# The average sign of two fermions in a harmonic well

A path integral for fermions is a sum of positive and negative contributions. The average sign is the ratio of this signed sum to the sum of the absolute values, and it fixes how many Monte Carlo samples are needed to resolve the difference. For two non-interacting fermions in a harmonic well all the integrals are Gaussian. We use this to find the average sign in closed form, for any number of dimensions and any number of time slices.

## Premises and notation

1. Two identical fermions of mass $m$ move in $d$ dimensions in an isotropic harmonic well of angular frequency $\omega$. They do not interact, so that $\hat H=\hat h_1+\hat h_2$ with
$$
\hat h=\frac{\hat{\mathbf p}^2}{2m}+V(\hat{\mathbf r}),\qquad V(\mathbf r)=\tfrac12 m\omega^2 r^2 .
$$
2. Both particles occupy the same spin state, and the same state of any other internal degree of freedom. The internal part of the wave function is then symmetric, and the spatial part must be antisymmetric.
3. The pair is in canonical equilibrium at a temperature $T>0$, with $\beta=1/(k_BT)$.
4. The path integral is written in position space. A Monte Carlo configuration consists of the two paths together with the permutation that closes them, and it is drawn with a probability proportional to the absolute value of its weight.

Energies are measured from the bottom of the well. We use the dimensionless quantities

$$
x=\beta\hbar\omega,\qquad q=e^{-x},\qquad t=\tanh\frac{x}{2}=\frac{1-q}{1+q}. \tag{1}
$$

For $0<x<\infty$ both $q$ and $t$ lie between 0 and 1. The subscript $F$ refers to the fermions. The subscript $B$ refers to two spinless bosons with the same Hamiltonian.

## Direct and exchange terms

Let $\hat\Pi$ be the operator that interchanges the two positions. Since $\hat\Pi^2=1$, the operators $\hat A_\pm=(1\pm\hat\Pi)/2$ are projectors, onto the symmetric and the antisymmetric functions respectively. They commute with $\hat H$. A trace over one symmetry class can therefore be written as a trace over all functions with the projector inserted:

$$
Z_B=\operatorname{Tr}\big[\hat A_+e^{-\beta\hat H}\big],\qquad Z_F=\operatorname{Tr}\big[\hat A_-e^{-\beta\hat H}\big]. \tag{2}
$$

Because $\hat h_1$ and $\hat h_2$ commute, the position matrix element of $e^{-\beta\hat H}$ is a product of two one-particle density matrices $\rho(\mathbf r,\mathbf r';\beta)=\langle\mathbf r|e^{-\beta\hat h}|\mathbf r'\rangle$. With the upper sign for bosons and the lower sign for fermions,

$$
Z_{B,F}=\frac12\int d\mathbf r_1\,d\mathbf r_2\,\big[\rho(\mathbf r_1,\mathbf r_1;\beta)\,\rho(\mathbf r_2,\mathbf r_2;\beta)\pm\rho(\mathbf r_1,\mathbf r_2;\beta)\,\rho(\mathbf r_2,\mathbf r_1;\beta)\big].
$$

The first term, the direct term, is the square of the one-particle partition function $Z_1(\beta)=\int d\mathbf r\,\rho(\mathbf r,\mathbf r;\beta)$. In the second term, the exchange term, completeness of the position states gives

$$
\int d\mathbf r_2\,\rho(\mathbf r_1,\mathbf r_2;\beta)\,\rho(\mathbf r_2,\mathbf r_1;\beta)=\rho(\mathbf r_1,\mathbf r_1;2\beta),
$$

and the remaining integral over $\mathbf r_1$ is the partition function of one particle at half the temperature. Hence

$$
Z_{B,F}=\tfrac12\big[Z_1(\beta)^2\pm Z_1(2\beta)\big]. \tag{3}
$$

The isotropic oscillator separates into $d$ one-dimensional oscillators with levels $\hbar\omega(n+\tfrac12)$, $n=0,1,2,\dots$ Each contributes a geometric series:

$$
Z_1(\beta)=\Big[\sum_{n=0}^{\infty}e^{-x(n+1/2)}\Big]^d=\Big[\frac{e^{-x/2}}{1-e^{-x}}\Big]^d=\frac{1}{[2\sinh(x/2)]^d}. \tag{4}
$$

## The sign as a ratio of partition functions

Divide $\beta$ into $P$ slices of length $\tau=\beta/P$. In each slice replace $e^{-\tau\hat h}$ by the symmetric product $e^{-\tau V/2}\,e^{-\tau\hat{\mathbf p}^2/2m}\,e^{-\tau V/2}$, which is called the primitive factorisation. The middle factor has the Gaussian matrix element of a free particle, and the outer factors are diagonal in position, so the kernel of one slice is

$$
K(\mathbf r,\mathbf r')=\Big(\frac{m}{2\pi\hbar^2\tau}\Big)^{d/2}\exp\Big[-\frac{m(\mathbf r-\mathbf r')^2}{2\hbar^2\tau}-\frac{\tau}{2}\big(V(\mathbf r)+V(\mathbf r')\big)\Big]. \tag{5}
$$

We shall verify below that this replacement reproduces (3) and (4) as $P\to\infty$.

Insert a complete set of position states between successive slices in (2). Particle $a$ is then represented by a chain of positions, or beads, $\mathbf r_{a,0},\dots,\mathbf r_{a,P-1}$, and we write $X$ for the set of all $2P$ beads. The two terms of the projector correspond to the two permutations $\sigma$ of the particle labels, and they close the chains according to $\mathbf r_{a,P}=\mathbf r_{\sigma(a),0}$. Define

$$
W(X,\sigma)=\prod_{a=1}^{2}\prod_{j=0}^{P-1}K(\mathbf r_{a,j},\mathbf r_{a,j+1}),
$$

and let $s(\sigma)=+1$ for the identity and $s(\sigma)=-1$ for the interchange. The discretised partition functions are

$$
Z_F^{(P)}=\frac12\sum_\sigma s(\sigma)\int dX\,W(X,\sigma),\qquad Z_B^{(P)}=\frac12\sum_\sigma\int dX\,W(X,\sigma). \tag{6}
$$

The kernel (5) is positive, so $W>0$ and the absolute value of the fermionic weight $sW$ is the bosonic weight $W$. By premise 4 the configurations are drawn from the normalised distribution $W/(2Z_B^{(P)})$. We denote averages over this distribution by $\langle\cdots\rangle_B$.

Let $O$ be a function of the two positions at slice 0 that is symmetric in the particles. Dividing the numerator and the denominator of its fermionic average by $2Z_B^{(P)}$ gives

$$
\langle O\rangle_F=\frac{\sum_\sigma\int dX\,s\,W\,O}{\sum_\sigma\int dX\,s\,W}=\frac{\langle sO\rangle_B}{\langle s\rangle_B}.
$$

The denominator is the **average sign**. By (6) it is a ratio of partition functions:

$$
S_P\equiv\langle s\rangle_B=\frac{Z_F^{(P)}}{Z_B^{(P)}},\qquad S\equiv\lim_{P\to\infty}S_P. \tag{7}
$$

Both terms of (6) can be expressed through the integral over a closed ring of $n$ beads,

$$
I_n=\int\prod_{j=0}^{n-1}d\mathbf r_j\,K(\mathbf r_j,\mathbf r_{j+1}),\qquad \mathbf r_n=\mathbf r_0. \tag{8}
$$

For the identity each chain closes on itself. There are two separate rings of $P$ beads, and the integral of $W$ is $I_P^2$. For the interchange the end of each chain joins the start of the other. There is then a single ring of $2P$ beads with the same $\tau$, and the integral is $I_{2P}$. It follows that

$$
S_P=\frac{I_P^2-I_{2P}}{I_P^2+I_{2P}}=\frac{1-\gamma_P}{1+\gamma_P},\qquad \gamma_P=\frac{I_{2P}}{I_P^2}. \tag{9}
$$

The problem is thus reduced to finding $\gamma_P$, the total weight of the exchanged paths relative to that of the direct paths.

## The Gaussian ring integral

For the harmonic potential the kernel (5) is a product over Cartesian components, so $I_n$ is the $d$-th power of a one-dimensional ring integral. Write one component of bead $j$ as $y_j=\xi_j\sqrt{\hbar^2\tau/m}$ and put $\epsilon=\tau\hbar\omega=x/P$. Each bead belongs to two links and receives half of $\tau V$ from each. The potential term of that component is therefore $\tau m\omega^2y_j^2/2=\epsilon^2\xi_j^2/2$. The Jacobian of the scaling cancels the dimensional part of the prefactor in (5), which leaves

$$
I_n^{1/d}=\int\prod_{j=0}^{n-1}\frac{d\xi_j}{\sqrt{2\pi}}\;\exp\Big\{-\frac12\sum_{j=0}^{n-1}\big[(\xi_{j+1}-\xi_j)^2+\epsilon^2\xi_j^2\big]\Big\}.
$$

The sum in the exponent is the quadratic form $\xi^{\mathsf T}\Lambda\,\xi$ of the matrix

$$
\Lambda=(2+\epsilon^2)\,\mathbb 1-C-C^{\mathsf T},
$$

where $C$ is the cyclic shift, $(C\xi)_j=\xi_{j+1}$ with indices taken modulo $n$. Let $w=e^{2\pi i/n}$. The vector with components $w^{jk}$ is an eigenvector of $C$ with eigenvalue $w^k$ and of $C^{\mathsf T}$ with eigenvalue $w^{-k}$. The eigenvalues of $\Lambda$ are consequently

$$
\lambda_k=2+\epsilon^2-2\cos\frac{2\pi k}{n},\qquad k=0,\dots,n-1.
$$

They satisfy $\lambda_k\ge\epsilon^2>0$, so the integral converges. An orthogonal transformation to the principal axes turns it into a product of $n$ Gaussian integrals, each equal to $\lambda_k^{-1/2}$. Thus $I_n=(\det\Lambda)^{-d/2}$.

To evaluate the determinant, define $\theta>0$ by

$$
2\sinh\frac{\theta}{2}=\epsilon,\qquad\text{so that}\qquad 2+\epsilon^2=2\cosh\theta. \tag{10}
$$

Each eigenvalue then factorises:

$$
\lambda_k=e^{\theta}+e^{-\theta}-w^k-w^{-k}=e^{\theta}\big(1-e^{-\theta}w^k\big)\big(1-e^{-\theta}w^{-k}\big).
$$

As $k$ runs from 0 to $n-1$, both $w^k$ and $w^{-k}$ run through the $n$-th roots of unity. For these roots $\prod_k(1-zw^k)=1-z^n$, because the two sides are polynomials of degree $n$ in $z$ with the same zeros and the same value at $z=0$. Setting $z=e^{-\theta}$ gives

$$
\det\Lambda=e^{n\theta}\big(1-e^{-n\theta}\big)^2=4\sinh^2\frac{n\theta}{2},
$$

and therefore

$$
I_n=\frac{1}{[2\sinh(n\theta/2)]^d}. \tag{11}
$$

## The closed form

The rings of $P$ and of $2P$ beads have the same $\tau$, and hence the same $\theta$. Introduce

$$
x_P=P\theta=2P\operatorname{arsinh}\frac{x}{2P}. \tag{12}
$$

Then $I_P=[2\sinh(x_P/2)]^{-d}$ and $I_{2P}=[2\sinh x_P]^{-d}$. The duplication formula $\sinh x_P=2\sinh(x_P/2)\cosh(x_P/2)$ gives

$$
\gamma_P=\Big[\frac{4\sinh^2(x_P/2)}{2\sinh x_P}\Big]^d=\tanh^d\frac{x_P}{2},
$$

and (9) becomes

$$
S_P=\frac{1-\tanh^d(x_P/2)}{1+\tanh^d(x_P/2)}. \tag{13}
$$

This holds for every $P\ge1$.

Since $\operatorname{arsinh}z/z\to1$ as $z\to0$, we have $x_P\to x$ as $P\to\infty$. Comparison with (4) shows that $I_P\to Z_1(\beta)$ and $I_{2P}\to Z_1(2\beta)$. The discretised partition functions (6) therefore converge to (3), as was to be verified. In the same limit $\gamma_P$ becomes

$$
\frac{Z_1(2\beta)}{Z_1(\beta)^2}=t^d, \tag{14}
$$

and the average sign is

$$
\boxed{\,S=\frac{Z_F}{Z_B}=\frac{1-t^d}{1+t^d},\qquad t=\tanh\frac{\beta\hbar\omega}{2}\,} \tag{15}
$$

Under premises 1 to 4 this result is valid at every temperature $T>0$ and in every dimension $d\ge1$. The mass has dropped out: at fixed $d$ the sign is a function of the single variable $\beta\hbar\omega$.

## Consequences

### Dependence on temperature and dimension

Since $0<t<1$, the sign lies strictly between 0 and 1. The function $(1-\gamma)/(1+\gamma)$ decreases with $\gamma$, while $\gamma=t^d$ increases with $x$ and decreases with $d$. The sign therefore falls monotonically on cooling, and at a given $x$ it is larger in a higher dimension.

The probability that a sampled configuration is an exchanged one is

$$
p_{\rm ex}=\frac{t^d}{1+t^d}=\frac{1-S}{2}. \tag{16}
$$

At high temperature $t=x/2+O(x^3)$, so $p_{\rm ex}$ vanishes as $(x/2)^d$ and $1-S$ vanishes as $2(x/2)^d$. At low temperature $t\to1$ and $p_{\rm ex}$ approaches $1/2$ from below. Positive and negative configurations then occur almost equally often, and $S$ is the small difference between their probabilities.

### The low-temperature limit

Substitute $t=(1-q)/(1+q)$ in (15) and multiply the numerator and the denominator by $(1+q)^d$:

$$
S=\frac{(1+q)^d-(1-q)^d}{(1+q)^d+(1-q)^d}=\tanh\big(d\operatorname{artanh}q\big). \tag{17}
$$

The second form follows from $t=\exp(-2\operatorname{artanh}q)$. For the three lowest dimensions the binomial expansions give

$$
S_{d=1}=q=e^{-\beta\hbar\omega},\qquad S_{d=2}=\frac{2q}{1+q^2}=\frac{1}{\cosh\beta\hbar\omega},\qquad S_{d=3}=\frac{3q+q^3}{1+3q^2}. \tag{18}
$$

For general $d$, insert $\operatorname{artanh}q=q+q^3/3+O(q^5)$ into $\tanh z=z-z^3/3+O(z^5)$. This yields

$$
S=d\,q\,\Big[1-\frac{d^2-1}{3}\,q^2+O(q^4)\Big]. \tag{19}
$$

At fixed $d$ the sign thus approaches $d\,e^{-\beta\hbar\omega}$ as $T\to0$, with a relative correction of order $e^{-2\beta\hbar\omega}$.

Both factors of this limit can be read from the spectrum. In the bosonic ground state the two particles share the lowest orbital. This state is non-degenerate and has energy $d\hbar\omega$. In the fermionic ground state one particle must occupy an orbital with one quantum of excitation, and the quantum can be placed along any of the $d$ axes. This level has energy $(d+1)\hbar\omega$ and degeneracy $d$. As $T\to0$ each partition function is dominated by its lowest level, and the ratio of these two terms is $d\,e^{-\beta\hbar\omega}$.

The average sign (15) is plotted on a logarithmic scale against $x=\beta\hbar\omega$ for $d=1$, 2 and 3, together with the low-temperature limit $d\,e^{-x}$, which for $d=1$ coincides with the full result. The sign starts from 1 at high temperature and stays near this value longer in a higher dimension. On cooling the curves become parallel straight lines, so a higher dimension raises the sign by the factor $d$ but does not slow its exponential decay.

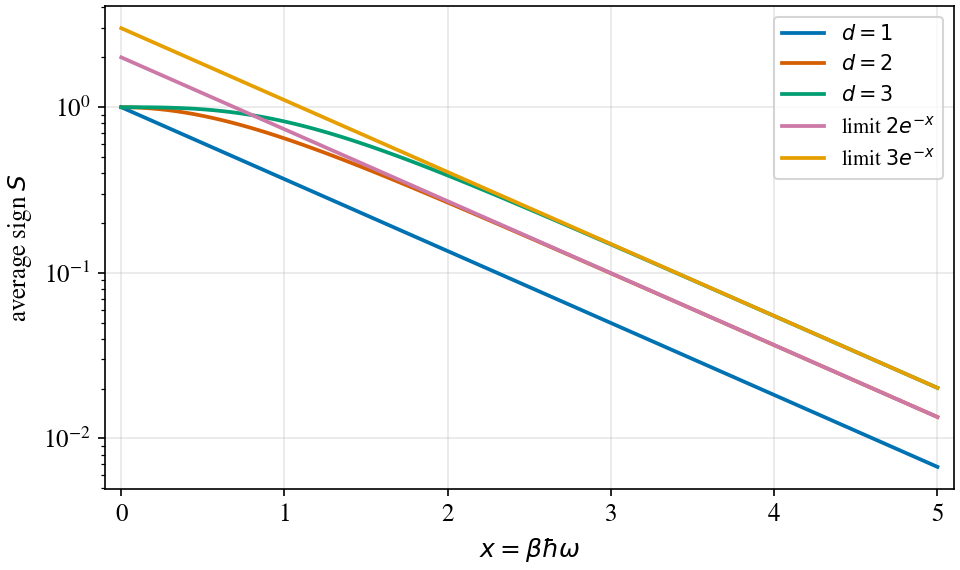

### One dimension

For $d=1$ the relation $S=e^{-\beta\hbar\omega}$ holds at every temperature, and a count of states shows why. The bosonic states are labelled by pairs of quantum numbers with $0\le n_1\le n_2$, and the fermionic states by pairs with $0\le n_1<n_2$. In both cases the energy is $\hbar\omega(n_1+n_2+1)$. The map $(n_1,n_2)\mapsto(n_1,n_2+1)$ takes the first set one-to-one onto the second and raises each energy by $\hbar\omega$. The fermionic spectrum is therefore the bosonic spectrum shifted rigidly upwards, and

$$
Z_F=e^{-\beta\hbar\omega}Z_B\qquad(d=1). \tag{20}
$$

This confirms the first entry of (18) without the use of a path integral.

### A finite number of slices

Equation (13) is (15) with $x$ replaced by $x_P$. For $z>0$ the derivative of $\operatorname{arsinh}z$ obeys $1-z^2/2<(1+z^2)^{-1/2}<1$. Integration from zero gives $z-z^3/6<\operatorname{arsinh}z<z$. With $z=x/(2P)$, equation (12) then implies

$$
0<x-x_P<\frac{x^3}{24P^2}.
$$

Because the sign decreases with $x$, the discretised sign $S_P$ exceeds $S$ at every finite $P$. In one dimension $S_P=e^{-x_P}$, and the excess is bounded by

$$
1<\frac{S_P}{S}<\exp\Big(\frac{x^3}{24P^2}\Big)\qquad(d=1). \tag{21}
$$

### The number of samples

Suppose that $M$ statistically independent configurations are drawn, and that the sign is estimated by the mean $\bar s$ of their signs. We take the limit $P\to\infty$; at finite $P$ the same formulas hold with $S_P$ and $x_P$ in place of $S$ and $x$. Since $s^2=1$, the variance of a single sign is $1-S^2$, and that of the mean is $(1-S^2)/M$. The relative standard error of $\bar s$ is

$$
\eta=\frac{1}{S}\sqrt{\frac{1-S^2}{M}}.
$$

Solving for $M$ and using (15), we find the number of samples needed for a prescribed $\eta$:

$$
M=\frac{S^{-2}-1}{\eta^2}=\frac{4t^d}{\eta^2\,(1-t^d)^2}. \tag{22}
$$

By (19) this number grows as $e^{2\beta\hbar\omega}/(d^2\eta^2)$ at low temperature. This exponential growth is the fermion sign problem of the model. In one dimension (22) reduces to $M=(e^{2x}-1)/\eta^2$, which can be inverted. With a budget of $M_0$ samples, the lowest temperature at which the error $\eta$ is attained is

$$
T_{\min}=\frac{2\hbar\omega}{k_B\ln(1+M_0\eta^2)}\qquad(d=1). \tag{23}
$$

### The role of premise 4

The value of the sign depends on which terms are counted as separate configurations. To see this, take $d=1$. The projector $\hat A_-$ commutes with the two-particle operator of one slice and satisfies $\hat A_-^2=\hat A_-$, so it can be inserted at every slice without changing $Z_F^{(P)}$. A link from $(y_1,y_2)$ to $(y_1',y_2')$ then carries the weight $D/2$, where by (5)

$$
\begin{aligned}
D&=K(y_1,y_1')K(y_2,y_2')-K(y_1,y_2')K(y_2,y_1')\\
&=K(y_1,y_1')K(y_2,y_2')\Big[1-e^{-m\Delta\Delta'/(\hbar^2\tau)}\Big],
\end{aligned}
$$

with $\Delta=y_1-y_2$ and $\Delta'=y_1'-y_2'$. The sign of $D$ is that of $\Delta\Delta'$. Around a closed path each separation $\Delta_j$ enters two links, so the product of the link weights is non-negative and its average sign is 1. The value $e^{-\beta\hbar\omega}$ and the cost (22) thus belong to the sampling of paths and permutations defined in premise 4.

## Numerical illustration: a carbon-nanotube dot

Consider a model of a gate-defined quantum dot in a semiconducting carbon nanotube that holds two spin-polarised electrons. We assume that both electrons occupy the same valley and the same transverse mode, that they move along the tube with a constant effective mass, and that they do not interact. The axial confinement is taken to be harmonic, with an assumed level spacing $\hbar\omega$ = 8 meV, or $\hbar\omega/k_B$ = 92.8 K. Premises 1 and 2 then hold with $d=1$, and the effective mass is not needed. The numbers that follow are those of this model.

At $T$ = 20 K the reduced inverse temperature is $x$ = 4.642. Equation (4) gives the direct term $Z_1(\beta)^2$ = 0.0098289 and the exchange term $Z_1(2\beta)$ = 0.0096412. Their ratio is $t$ = 0.98090, in accordance with (14). Equation (15) then gives $S$ = 0.00964, which equals $e^{-x}$. By (16), a fraction 0.49518 of the sampled configurations have negative sign.

With $P$ = 8 slices at this temperature, (12) gives $x_P$ = 4.579 and (13) gives $S_P$ = 0.0103. The ratio $S_P/S$ = 1.065 lies below the bound of 1.067 set by (21).

The table lists the results for $P\to\infty$ at four temperatures. The last column is the number of independent samples that (22) requires for a relative standard error $\eta$ = 0.01.

| $T$ (K) | $x=\beta\hbar\omega$ | $S$ | $p_{\rm ex}$ | $M$ |
|---|---|---|---|---|
| 80 | 1.16 | 0.313 | 0.34333 | 9.18 × 10⁴ |
| 40 | 2.32 | 0.0982 | 0.45091 | 1.03 × 10⁶ |
| 20 | 4.64 | 0.00964 | 0.49518 | 1.08 × 10⁸ |
| 10 | 9.28 | 9.29 × 10⁻⁵ | 0.49995 | 1.16 × 10¹² |

Each halving of the temperature doubles $x$ and therefore squares the sign. By (23), a budget of $M_0$ = 1.0 × 10¹⁰ samples determines the sign of the model dot to the prescribed error down to $T_{\min}$ = 13.4 K. Raising the budget to 1.0 × 10¹⁴ samples lowers this temperature to 8.06 K.